# An Electron Carried Through a Channel

One electron is carried slowly from the oxide interface ($z=0$) to $z=4$ nm in silicon. The other electrons, $8\times10^{12}$ per cm², stay frozen in a chosen trial profile. The field is calculated from Gauss's law, counted upwards from the field-free bulk. It pushes the traveller back towards the oxide. Leave out the depletion charge.

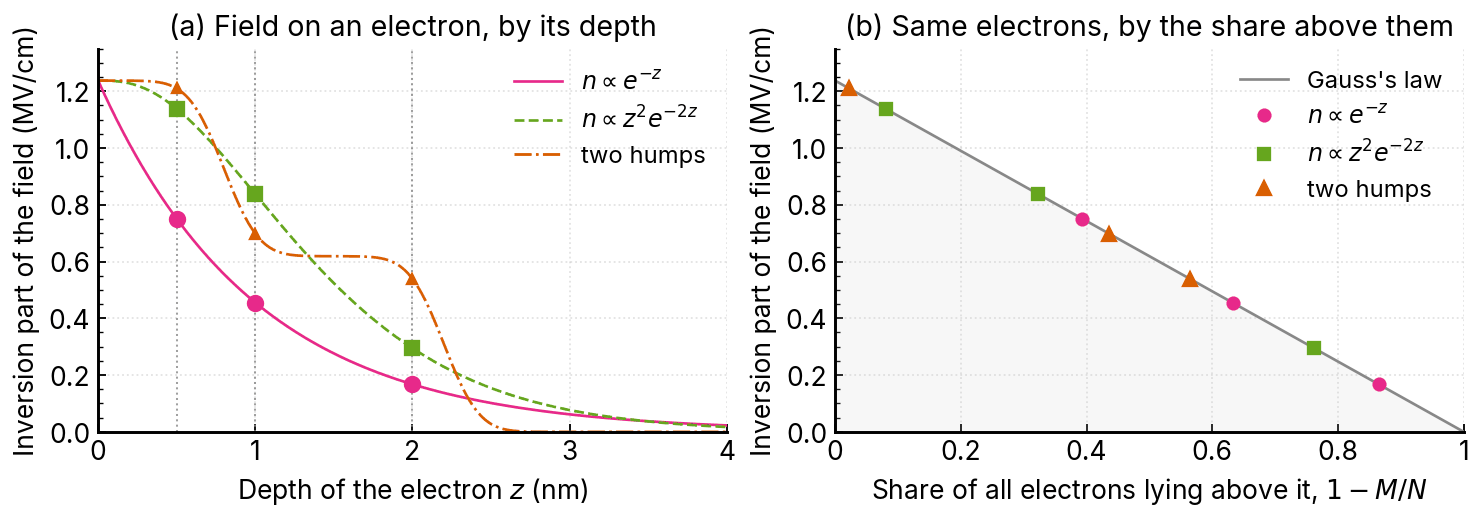

**Questions**

1. In the two-hump profile, where does the traveller cross an almost empty layer between the humps? What share of the electrons has it passed by then?
2. Estimate the work done against the field on this journey, in eV.
3. Use that work to find the mean depth of the frozen electrons.
4. Does the same journey through the dashed profile cost more, less or about the same?

**Solution**

**1.** The field falls only where the traveller passes charge, so each hump is a drop and an empty layer is a flat stretch. In panel (a), the dash-dotted curve has a flat shelf between its two drops, from about 1.2 to 1.8 nm. Carry its height across to the line in panel (b) and read downwards: the share is one half.

**2.** The work is $e$ times the area under the curve. Replace each smooth drop by a vertical step at its midpoint, near 0.8 and 2.2 nm:

$$1.24\times0.8+0.62\times1.4=1.86\ \mathrm{MV\,cm^{-1}\,nm}.$$

Since 1 MV/cm across 1 nm is 0.1 V, the work is about 0.19 eV.

**3.** A frozen electron at depth $z'$ adds to the opposing field only until the traveller reaches $z'$. Its contribution to the work is therefore proportional to $z'$. Summed over all electrons, the area equals the surface field times the mean depth:

$$\langle z\rangle=\frac{1.86}{1.24}=1.5\ \mathrm{nm}.$$

**4.** For $n\propto z^2e^{-2z}$, with $z$ in nm,

$$\langle z\rangle=\frac{\int_0^\infty z^3e^{-2z}\,dz}{\int_0^\infty z^2e^{-2z}\,dz}=\frac{3/8}{1/4}=1.5\ \mathrm{nm}.$$

The cost is the same, apart from a tiny tail beyond 4 nm. In panel (a), the areas where the dashed curve runs above the dash-dotted one balance those where it runs below. The journey's cost records the mean depth, but not whether the charge forms one hump or two.